An electron sits in the ground level of a one-dimensional square well with a half-width of 386 fm, the length $\hbar/mc$. The level was solved with the Schrödinger and Dirac equations, with ZORA (an approximate relativistic equation), and with two first-order corrections, Darwin and mass-velocity. Positive shifts mean weaker binding.

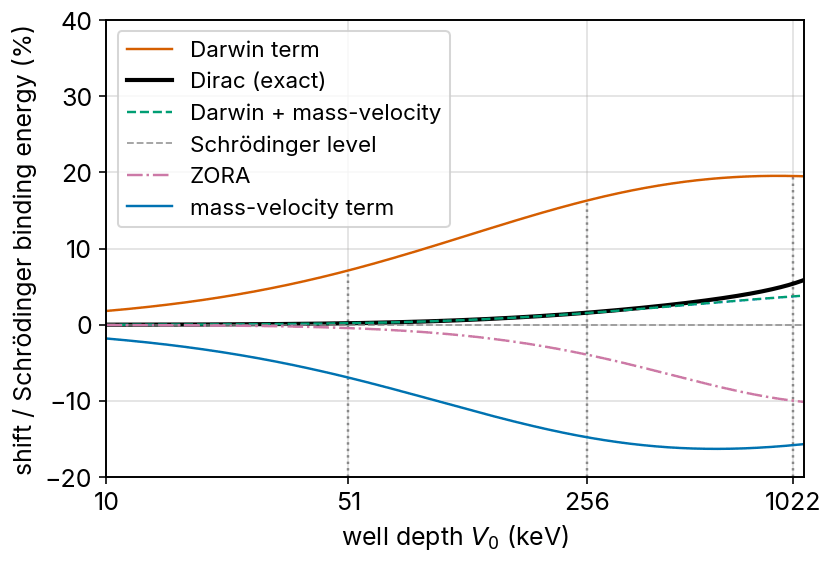

**1. At the left dotted line, which of the two corrections can you neglect?**

Neither on its own. Read the orange and blue heights there: they are nearly equal and opposite. Dropping one leaves an error of the size you just read. Dropping both costs well under 1%, since the black curve still hugs zero.

**2. At 256 keV the Schrödinger binding energy is 116 keV. How large are the effects in keV?**

The Darwin term is about 16%, or $0.16\times116\approx19$ keV upward. The mass-velocity term takes back most of it. The black curve, at a little under 2%, leaves a net shift of only about 2 keV.

**3. Where does first order stop being enough?**

Follow the dashed teal curve until it leaves the black one, to the right of the middle dotted line. At 1022 keV it reaches only about two thirds of the black height. The well is then $2mc^2$ deep, so an expansion in energy over $2mc^2$ no longer has a small parameter.

**4. ZORA keeps the potential in the relativistic kinetic term but drops the level's own energy. Which matters more at 256 keV?**

The pink curve's distance from zero gives the effect of keeping the potential: about 4% downward. The distance from pink up to black gives the effect of the dropped energy: between 5 and 6% upward. The omitted part is larger, so ZORA misses even the sign of the shift, and plain Schrödinger lies closer to Dirac. This holds for this well with the potential set to zero outside; in hydrogen's 1s level, relativity strengthens the binding.